# Phase-locked resonance tracking when the controller zero misses the resonator pole

## Problem

A phase-locked loop keeps an air-damped microcantilever on resonance. One flexural mode, of effective mass $m$, obeys

$$m\ddot x+2mr\dot x+m\,[\omega_0+u(t)]^2x=F\cos\varphi_d(t),\qquad \dot\varphi_d=\omega_0+v(t).$$

Here $r=\omega_0/(2Q)$ is the amplitude decay rate, $u$ is the shift of the resonance to be tracked, and $v$ is the shift of the drive frequency, which is also the output of the loop. A detector returns the phase error $\theta$ plus a noise $n$ of spectral density $S_\theta$. With $s$ the Laplace variable, the controller sets

$$v=K_p\left(1+\frac{r_c}{s}\right)(\theta+n),\qquad K_p>0,\quad r_c>0 .$$

**(a)** Show that for $r_c=r$ the tracking is first order with bandwidth $K_p$, and find the spectrum of the frequency noise. Identify the step that uses $r_c=r$.

**(b)** The air damping changes while the setting $r_c$ stays fixed. Find the first correction to the frequency response, the noise and the bandwidth.

**(c)** Find the first correction to the response to a step and to a ramp of $u$.

**(d)** Evaluate the corrections for a model cantilever tuned at one air pressure and operated at another.

**Premises and conventions.** The mode is linear, and $F$ and $r$ are constant during a measurement. The rates $r$, $r_c$ and $K_p$, the shifts $|u|$ and $|v|$, and the angular frequencies $\omega$ at which these shifts vary are all small compared with $\omega_0$. The phase error obeys $|\theta|\ll1$. The detector responds without delay, and its stationary noise is the one noise source included. Spectral densities are one-sided and per hertz, written as functions of $\omega$. The bandwidth $\omega_b$ is the angular frequency at which the squared magnitude of the response of $v$ to $u$ equals $1/2$.

## Solution

### (a) The matched loop and where the assumption enters

Write $x=\mathrm{Re}\,[Z(t)e^{i\varphi_d}]$ with a slowly varying envelope $Z$. On the left of the equation of motion the terms in $\omega_0^2$ cancel. Keeping the terms proportional to $\omega_0$ gives

$$\dot Z=-[r-i(u-v)]Z-if,\qquad f=\frac{F}{2m\omega_0}.$$

Put $Z=-iAe^{i\theta}$, so that $x=A\sin(\varphi_d+\theta)$. Then $\theta=0$ is the quarter-cycle lag of a resonantly driven mode, and $\theta>0$ is a lead relative to it. Separating real and imaginary parts,

$$\dot A=-rA+f\cos\theta,\qquad \dot\theta=u-v-\frac fA\sin\theta .$$

The locked state is $A=f/r$, $\theta=0$, $v=u$. A change of $A$ multiplies $\sin\theta$ in the phase equation and so drops out at linear order, which leaves

$$(s+r)\,\theta=u-v. \tag{1}$$

The open-loop gain is the product of the controller and the resonator response $1/(s+r)$:

$$L(s)=\frac{K_p}{s}\,\frac{s+r_c}{s+r}. \tag{2}$$

Eliminating $\theta$ between (1) and the controller law gives

$$v=T(s)\,[\,u+(s+r)\,n\,],\qquad T=\frac{L}{1+L}=\frac{K_p(s+r_c)}{D(s)}, \tag{3}$$

$$D(s)=s^2+(K_p+r)s+K_pr_c .$$

The angular-frequency noise at the output is therefore

$$S_v(\omega)=S_\theta\,(\omega^2+r^2)\,|T(i\omega)|^2. \tag{4}$$

Equations (1) to (4) hold for any $r_c>0$. **The assumption enters when the fraction $(s+r_c)/(s+r)$ in (2) is replaced by 1.** Its numerator contains a controller setting, and its denominator a property of the cantilever and the surrounding air. For $r_c=r$ the gain is $L=K_p/s$, and

$$T_0=\frac{K_p}{s+K_p},\qquad S_{v0}=S_\theta\,\frac{K_p^2\,(\omega^2+r^2)}{\omega^2+K_p^2}. \tag{5}$$

This is first-order tracking with $\omega_b=K_p$.

The factor $\omega^2+r^2$ in the noise comes from (1) and does not depend on the assumption. A mismatch therefore changes $S_v$ and $|T|^2$ by the same factor. Also, the matched loop still has two characteristic roots, since $D=(s+K_p)(s+r)$ for $r_c=r$. The root at $-r$ is absent from $T_0$ because the numerator of $T$ vanishes there.

### (b) Frequency response, noise and bandwidth

Define the mismatch $\varepsilon$ and a scaled mismatch $\mu$ by

$$\varepsilon=\frac{r_c-r}{r},\qquad \mu=\frac{\varepsilon r}{K_p+r}.$$

Every comparison below is with a matched loop that has the same $r$, $K_p$ and $S_\theta$. The characteristic polynomial becomes

$$D=(s+K_p)(s+r)+\varepsilon K_pr. \tag{6}$$

It is a quadratic with positive coefficients for all $r_c>0$, so the mismatch leaves the loop stable.

**Response.** The identity $(s+r_c)(s+K_p)=D+\varepsilon rs$ gives

$$\frac{T}{T_0}=1+\frac{\varepsilon rs}{D(s)}=1+\frac{\varepsilon rs}{(s+r)(s+K_p)}+O(\varepsilon^2). \tag{7}$$

The last form is the first correction. It restores the pole at $-r$ with a weight proportional to $\varepsilon$.

**Noise.** To first order, the relative change of $|T|^2$ is twice the real part of the correction in (7) at $s=i\omega$. With $(r+i\omega)(K_p+i\omega)=K_pr-\omega^2+i\omega(K_p+r)$,

$$\boxed{\;\frac{S_v}{S_{v0}}=1+\frac{2\varepsilon r\,(K_p+r)\,\omega^2}{(\omega^2+r^2)(\omega^2+K_p^2)}+O(\varepsilon^2)\;} \tag{8}$$

The correction vanishes at $\omega=0$ and falls as $\omega^{-2}$ above both $r$ and $K_p$. Its magnitude is greatest at $\omega^2=K_pr$, where the correction equals $2\mu$.

The same result can be had without expanding. On the imaginary axis the first form of (7) reads

$$\frac{T}{T_0}=1+\frac{\mu}{1+iy},\qquad y=\frac{\omega^2-K_pr_c}{\omega\,(K_p+r)},$$

and so

$$\frac{S_v}{S_{v0}}=1+\frac{2\mu+\mu^2}{1+y^2}. \tag{9}$$

The ratio lies between 1 and $(1+\mu)^2$ at every frequency, and it reaches $(1+\mu)^2$ at $\omega_*=\sqrt{K_pr_c}$. The size of the spectral correction is thus set by $\mu$, which is smaller in magnitude than $\varepsilon$ by the factor $r/(K_p+r)$.

**Bandwidth.** Setting $|T(i\omega_b)|^2=1/2$ in (3) gives

$$\omega_b^4-B\,\omega_b^2-K_p^2r_c^2=0,\qquad B=K_p^2-r^2+2\varepsilon K_pr .$$

The two roots for $\omega_b^2$ have a negative product, so one of them is positive:

$$\omega_b^2=\tfrac12\left(B+\sqrt{B^2+4K_p^2r_c^2}\right). \tag{10}$$

For the first correction, note that $d\ln|T_0|^2/d\ln\omega=-1$ at $\omega=K_p$. The relative shift of the half-power point then equals the correction in (8) evaluated at $\omega=K_p$:

$$\boxed{\;\omega_b=K_p\left[1+\varepsilon\,\frac{r\,(K_p+r)}{K_p^2+r^2}\right]+O(\varepsilon^2)\;} \tag{11}$$

A controller zero set above the actual decay rate, $\varepsilon>0$, widens the band and raises the noise.

### (c) Step and ramp

Let $u$ jump by $u_0$ at $t=0$, and define the relative tracking error $e(t)=1-v(t)/u_0$ with the noise set to zero. Its transform is $(1-T)/s=(s+r)/D$. Take $K_p>r$ and $(K_p-r)^2>4\varepsilon K_pr$. Then $D$ has two real roots $-\lambda_1$ and $-\lambda_2$, with $\lambda_1<\lambda_2$:

$$\lambda_{1,2}=\tfrac12\left[K_p+r\mp\sqrt{(K_p-r)^2-4\varepsilon K_pr}\right]. \tag{12}$$

Partial fractions give

$$e(t)=a\,e^{-\lambda_1t}+(1-a)\,e^{-\lambda_2t},\qquad a=\frac{r-\lambda_1}{\lambda_2-\lambda_1}. \tag{13}$$

For $\varepsilon=0$ the amplitude $a$ vanishes and $e=e^{-K_pt}$. Expanding the square root in (12) for $4|\varepsilon|K_pr\ll(K_p-r)^2$ gives, to first order,

$$\boxed{\;\lambda_1\simeq r+\frac{\varepsilon K_pr}{K_p-r},\qquad a\simeq-\frac{\varepsilon K_pr}{(K_p-r)^2}\;} \tag{14}$$

The mismatch adds a tail that decays at the rate $\lambda_1$, which tends to $r$ as $\varepsilon\to0$.

The sign of the tail follows from (6), which gives $(\lambda_1-r)(\lambda_2-r)=\varepsilon K_pr$. Because $\lambda_2>r$, the difference $\lambda_1-r$ has the sign of $\varepsilon$, and $a$ has the opposite sign. For $\varepsilon<0$ the output approaches its final value from below. For $\varepsilon>0$ it overshoots, by the fraction $-e(t_m)$, at the time where $\dot e=0$:

$$t_m=\frac{1}{\lambda_2-\lambda_1}\ln\frac{(1-a)\,\lambda_2}{|a|\,\lambda_1}.$$

**Settling.** Let $t_\eta$ be the last time at which $|e|$ equals a tolerance $\eta$. The matched loop has $t_\eta=K_p^{-1}\ln(1/\eta)$. If the tail exceeds $\eta$ after the fast term has fallen well below $\eta$, the tail sets the settling time:

$$t_\eta\simeq\frac{1}{\lambda_1}\ln\frac{|a|}{\eta}. \tag{15}$$

Here the mismatch is measured against $\eta$, so a small $\varepsilon$ can change $t_\eta$ by a large factor.

**Size of the step.** By (1), the phase error after the step has the transform $u_0/D$. It is $u_0$ times the convolution of $e^{-\lambda_1t}$ with $e^{-\lambda_2t}$, so $|\theta|\le|u_0|/\lambda_2$. The premise $|\theta|\ll1$ is met for $|u_0|\ll\lambda_2$.

**Ramp.** For $u=\beta t$, the final-value theorem gives $u-v\to\beta\tau$, where the lag $\tau$ is the area under the step error:

$$\tau=\int_0^\infty e\,dt=\frac{r}{D(0)}=\frac{1}{K_p(1+\varepsilon)}\simeq\frac{1-\varepsilon}{K_p}. \tag{16}$$

The first-order relative change of the lag is $-\varepsilon$, without the factor $r/(K_p+r)$ that reduces the spectral correction.

### (d) Size for a model cantilever in air

Take an assumed resonance frequency $\omega_0/2\pi$ of 100 kHz, the same at both pressures, and an assumed quality factor of 500 at the tuning pressure $p_c$ = 100 kPa. The controller is matched there, so $r_c$ = 628 s$^{-1}$. Its assumed gain is $K_p$ = 3000 s$^{-1}$, which makes $K_p/\omega_0$ = 0.0048.

For the air damping, assume a constant part and a part that grows as the square root of the pressure:

$$r(p)=r_c\left[1-\chi+\chi\sqrt{p/p_c}\,\right],$$

with an assumed share $\chi$ = 0.5. All the numbers below belong to this model.

The cantilever is operated at $p$ = 60 kPa. There $r$ = 558 s$^{-1}$ and $Q$ = 564, so $\varepsilon$ = 0.127 and $\mu$ = 0.0199. The expansion parameter of (14) is $4\varepsilon K_pr/(K_p-r)^2$ = 0.142. It is below 1, so the roots are real.

Take a tolerance $\eta$ = 0.001 and a step $u_0/2\pi$ of 10 Hz. The phase error then stays below 0.022 rad.

| Quantity | Matched | First order | Unexpanded |
|---|---|---|---|
| Bandwidth $\omega_b/2\pi$ (Hz) | 477.5 | 490.4 | 490.3 |
| Largest $S_v/S_{v0}$ | 1 | 1.0398 | 1.0402 |
| Slow rate $\lambda_1$ (s$^{-1}$) | 558 | 644 | 648 |
| Tail amplitude $a$ | 0 | −0.0356 | −0.0399 |
| Ramp lag $\tau$ (ms) | 0.333 | 0.291 | 0.296 |
| Settling time $t_\eta$ (ms) | 2.30 | 5.54 | 5.69 |

The first-order column uses (8), (11), (14) and (16), and its settling time is (15) evaluated with the values (14). The unexpanded column uses (9), (10), (12), (13) and (16), and its settling time is the last root of $|e(t)|=\eta$.

**Spectral quantities.** A mismatch of 12.7 % raises the bandwidth by 2.68 %. It raises the noise density by at most 4.02 %, at $\omega_*/2\pi$ = 219 Hz. Both changes are less than half the relative mismatch.

**Transients.** The ramp lag falls by 11.3 %. The step response overshoots by 0.79 % at $t_m$ = 2.11 ms. This overshoot exceeds the tolerance, so the output settles along the tail, and the settling time is 2.47 times that of the matched loop.

A sharp dip at 1.44 ms marks where the mismatched output crosses its final value, in the plot of $|e(t)|$ on a logarithmic scale for $K_p$ = 3000 s$^{-1}$, $r$ = 558 s$^{-1}$ and $\varepsilon$ = 0.127. Beyond the overshoot the error runs close to the first-order tail from (14) and returns to the tolerance only at 5.69 ms. The matched error falls along a straight line and reaches the tolerance at 2.30 ms.

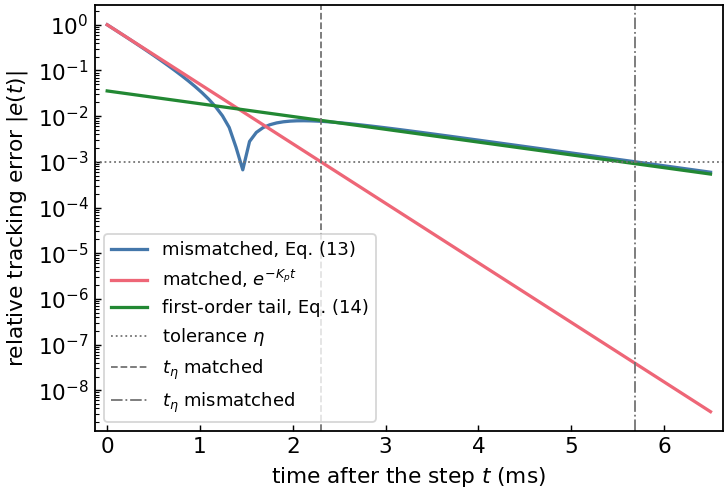

**Pressure window.** Near the tuning pressure the damping law gives $\varepsilon\simeq-\chi\,(p-p_c)/(2p_c)$. By (14), the tail amplitude stays below the tolerance when, to first order,

$$|p-p_c|<\frac{2p_c}{\chi}\,\frac{\eta\,(K_p-r_c)^2}{K_p\,r_c}.$$

For the model cantilever this allows a pressure change of 1.2 kPa to either side of the tuning pressure.